The number of photons absorbed at a resist edge can be recovered from the edge's roughness. In a noise model of a chemically amplified resist, a film column 6 nm × 6 nm across absorbs on average $\nu D$ photons at dose $D$. They contribute $1/(g^2\nu D)$ to the edge variance $\sigma^2$, where $g=0.15$ nm⁻¹ is the image's log slope. For the blue series, resist sensitivity is lowered as dose rises, fixing $k$ and hence the converted fraction $1-e^{-k}$ of acid generators. For the orange series, one resist is kept and its dissolution threshold retuned to hold the edge in place.

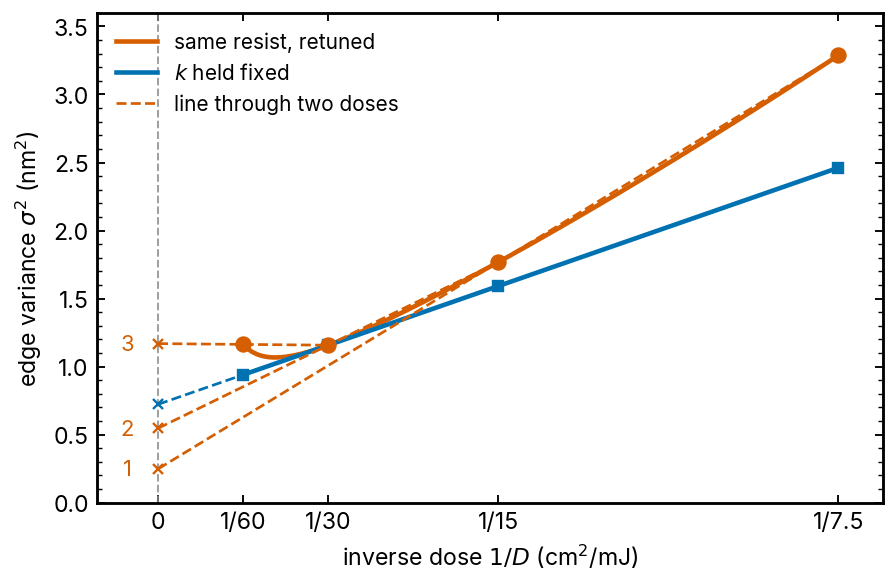

Between 1/15 and 1/7.5, the blue line rises by about 0.87 nm², a slope of 13 nm² mJ/cm². Hence

$$\nu=\frac{1}{g^2\times\text{slope}}=\frac{1}{0.0225\times13}\approx3.4$$

photons per column per mJ/cm².

Repeat this with the orange points at the same two doses. The result is too small, although the absorption is identical: molecular noise also falls as more acid forms, and the slope counts it as photon noise. Now try line 3. Its slope yields no usable photon count, because molecular noise rises about as much as photon noise falls: more generators convert, so the acid count fluctuates more, but the acid gradient at the edge is no steeper. The slope measures $\nu$ only when the chemistry stays fixed.